\section*{Rayleigh--Taylor growth of an accelerated liquid sheet: limits and scaling}

\subsection*{Premises and dispersion relation}

A laterally unbounded sheet of incompressible, inviscid liquid, with density $\rho$ and constant surface tension $\sigma$, fills $0<z<h$. The face $z=h$ borders vacuum. A uniform, constant pressure $P$, exerted by a medium without inertia, acts on the face $z=0$ and gives the sheet the acceleration $g=P/(\rho h)$ along $+z$. Irrotational disturbances proportional to $e^{st}\cos kx$, with $k>0$ and amplitudes small compared with $h$ and $1/k$, obey
\begin{equation}\label{disp}
s^4+2kT\coth(kh)\,s^2-k^2(g^2-T^2)=0,\qquad T=\frac{\sigma k^2}{\rho}.
\end{equation}
They grow for $k<k_c=\sqrt{\rho g/\sigma}$. At given $g$ this cutoff is independent of $h$.

The six quantities $s,k,h,g,\sigma,\rho$ involve three dimensions and form three groups,
\begin{equation}
q=\frac{k}{k_c},\qquad H=k_ch,\qquad S=\frac{s^2}{gk_c}.
\end{equation}
Then $S^2+2q^3\coth(qH)\,S=q^2(1-q^4)$, with roots
\begin{equation}\label{roots}
S_\pm=-q^3\coth qH\pm\sqrt{q^2+\frac{q^6}{\sinh^2qH}}.
\end{equation}

\subsection*{Limits}

\paragraph{Acceleration.} The regimes cross at $g\sinh kh=T$, that is, $\sinh qH=q^2$:
\begin{align}
S_+&\simeq q-q^3\coth qH+\frac{q^5}{2\sinh^2qH}, && q^2\ll\sinh qH,\label{strong}\\
S_\pm&\simeq-q^3\left(\tanh\frac{qH}{2}\right)^{\pm1}\pm\frac{\sinh qH}{2q}, && q^2\gg\sinh qH.\label{weak}
\end{align}
At $g=0$ the upper branch is a capillary wave of thickness and the lower one a bending wave.

\paragraph{Wavenumber.} At fixed $H$ the ends of the unstable band are
\begin{align}
S_+&=q\left[1-q/H+O(q^2)\right], && q\to0,\label{long}\\
S_+&=2(1-q)\tanh H+O\left((1-q)^2\right), && q\to1.\label{cut}
\end{align}

\paragraph{Thickness.} At fixed $q<1$,
\begin{align}
S_+&=q(1-q^2)\left[1-2q^2e^{-2qH}+O(e^{-4qH})\right], && H\to\infty,\label{thick}\\
S_+&=\frac H2(1-q^4)\left[1-H^2\left(\frac{q^2}{3}+\frac{1-q^4}{4q^2}\right)+O(H^4)\right], && H\to0.\label{thin}
\end{align}
A thin sheet thus has a plateau $S_+\simeq H/2$ for $H\ll q\ll1$. The plateau meets the long-wave asymptote $S_+=q$ at $q=H/2$, and at fixed $\xi=q/H$ the transition is
\begin{equation}\label{inner}
S_+=H\left[\xi\sqrt{1+\xi^2}-\xi^2+O(H^4)\right].
\end{equation}

\paragraph{Fastest mode.} For $H\ll1$ the maximum of $S_+$ has
\begin{equation}\label{peakthin}
q_m\simeq\frac{H^{1/3}}{\sqrt2}\left(1-\frac{11}{36}H^{4/3}\right),\qquad
S_m\simeq\frac H2\left(1-\frac34H^{4/3}\right).
\end{equation}
For $H\gg1$, with $E=e^{-2H/\sqrt3}$,
\begin{equation}\label{peakthick}
q_m\simeq\frac1{\sqrt3}\left[1+\frac49\left(\frac H{\sqrt3}-1\right)E\right],\qquad
S_m\simeq\frac{2}{3\sqrt3}\left(1-\frac23E\right).
\end{equation}
The leading growth rates are therefore
\begin{equation}\label{rates}
s_m\simeq g\sqrt{\frac{\rho h}{2\sigma}}\quad(H\ll1),\qquad
s_m\simeq\left(\frac{4\rho g^3}{27\sigma}\right)^{1/4}\quad(H\gg1),
\end{equation}
while the fastest wavenumber scales as $g^{2/3}h^{1/3}$ and $g^{1/2}$, respectively. The two rates cross at
\begin{equation}\label{cross}
H_\times=\frac{4}{3\sqrt3},\qquad\text{or}\qquad\frac{\rho gh^2}{\sigma}=\frac{16}{27}.
\end{equation}
There, numerical maximisation of \eqref{roots} gives a rate 0.811 times their common value.

The fastest growth rate $s_m/\sqrt{gk_c}=\sqrt{S_m}$, found by maximising \eqref{roots} over $q$, is plotted against $H$ together with the two limits \eqref{rates}. At fixed $g$, $\sigma$ and $\rho$ it rises as $\sqrt h$ for a thin sheet and becomes independent of $h$ for a thick one. It stays below both limits, and the smaller of the two overestimates it most at $H_\times=0.770$.

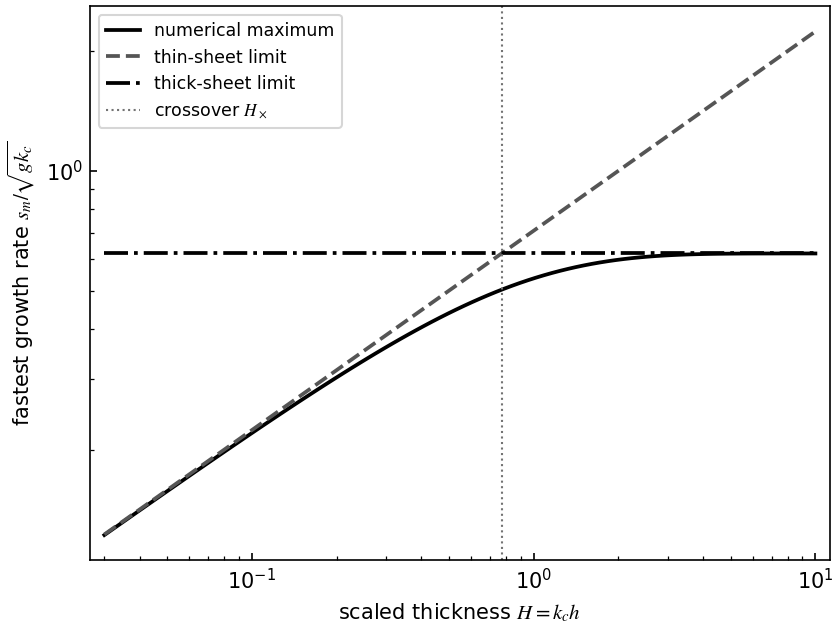

\subsection*{Proofs}

\paragraph{Dispersion relation.} In the frame of the sheet the undisturbed pressure is $\rho g(h-z)$. Let the faces move along $+z$ by $\eta_0$ and $\eta_h$. The amplitude of the harmonic velocity potential satisfying $\partial_z\phi=s\eta$ on both faces is
\begin{equation}
\phi=\frac{s\left[\eta_h\cosh kz-\eta_0\cosh k(h-z)\right]}{k\sinh kh}.
\end{equation}
The linearised Bernoulli equation gives the pressure disturbance $-\rho s\phi$. The Young--Laplace condition on the displaced faces then requires $s\phi(0)=(T-g)\eta_0$ and $s\phi(h)=-(T+g)\eta_h$. With $C=\coth kh$ and $D=1/\sinh kh$,
\begin{equation}\label{matrix}
\begin{pmatrix}s^2C+k(T-g)&-s^2D\\-s^2D&s^2C+k(T+g)\end{pmatrix}
\begin{pmatrix}\eta_0\\\eta_h\end{pmatrix}=0.
\end{equation}
Since $C^2-D^2=1$, the vanishing determinant gives \eqref{disp}. The roots \eqref{roots} are real, with negative sum and product $-q^2(1-q^4)$. One is therefore positive for $q<1$, and both are negative for $q>1$.

\paragraph{Acceleration and wavenumber.} Expanding the square root in \eqref{roots} about its first or second term gives \eqref{strong} or \eqref{weak}, using $C\mp D=[\tanh(kh/2)]^{\pm1}$. At $g=0$, \eqref{matrix} gives $\eta_h=\mp\eta_0$ on the branches $S_\pm$, which identifies the two waves. Inserting $\coth qH\simeq1/(qH)$ in \eqref{strong} yields \eqref{long}. Differentiating the quadratic at $q=1$, $S=0$ gives $dS/dq=-2\tanh H$, hence \eqref{cut}.

\paragraph{Thick sheet.} Inserting $C\simeq1+2e^{-2qH}$ and $D^2\simeq4e^{-2qH}$ in \eqref{strong} gives \eqref{thick}. Its leading term $f=q(1-q^2)$ peaks at $q=1/\sqrt3$. The correction $f_1=-2q^3(1-q^2)e^{-2qH}$ shifts the position by $-f_1'/f''$ and the height by $f_1$, both evaluated there, which gives \eqref{peakthick}.

\paragraph{Thin sheet.} With $S=Hu$ the quadratic becomes
\begin{equation}\label{master}
\frac{H^2}{q^2}u^2+2qH\coth(qH)\,u=1-q^4,
\end{equation}
where $qH\coth qH=1+q^2H^2/3+\dots$ One iteration from $u=(1-q^4)/2$ gives \eqref{thin}. For $q=H\xi$, \eqref{master} reduces to $u^2/\xi^2+2u=1+O(H^4)$, whose positive root is \eqref{inner}.

The peak lies where the two reductions of the plateau, of orders $q^4$ and $H^2/q^2$, are comparable. Setting $q=H^{1/3}y$ and $\delta=H^{4/3}$ in \eqref{master} gives $u=\tfrac12+\delta u_1+\delta^2u_2+\dots$, with
\begin{equation}
u_1=-\frac{y^4}{2}-\frac1{8y^2},\qquad u_2=\frac{y^2}{12}+\frac1{16y^4}.
\end{equation}
The maximum of $u_1$ lies at $y=1/\sqrt2$, where $u_1=-3/8$, $u_1''=-6$ and $u_2'=-11y/6$. The shift $-\delta u_2'/u_1''=-11\delta y/36$ completes \eqref{peakthin}.

\subsection*{Numbers for a model lithium sheet}

Represent liquid lithium by the assumed parameters $\rho=500$~kg/m$^3$ and $\sigma=0.4$~N/m; the results belong to this model. Take $h=200$~nm and $P=10$~kPa, so that $g=1.00 \times 10^{8}$~m/s$^2$. The cutoff wavelength is $2\pi/k_c=17.8$~$\mu$m and $H=0.0707$. Every growing mode has $kh<H\ll1$. The plateau meets the long-wave asymptote at a wavelength of $503$~$\mu$m. The fastest mode is as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Method & Wavelength ($\mu$m) & $1/s_m$ (ns)\\
\hline
Leading terms of \eqref{peakthin} & $60.78$ & $894.4$\\
With the corrections in \eqref{peakthin} & $61.33$ & $904.4$\\
Numerical maximum of \eqref{roots} & $61.32$ & $904.2$\\
\hline
\end{tabular}
\end{center}

The thick-sheet formula in \eqref{rates} would overestimate this sheet's growth rate by a factor of 3.34. Reaching the crossover \eqref{cross} requires $h=2.18$~$\mu$m at the same acceleration, or $g=1.19 \times 10^{10}$~m/s$^2$ at the same thickness.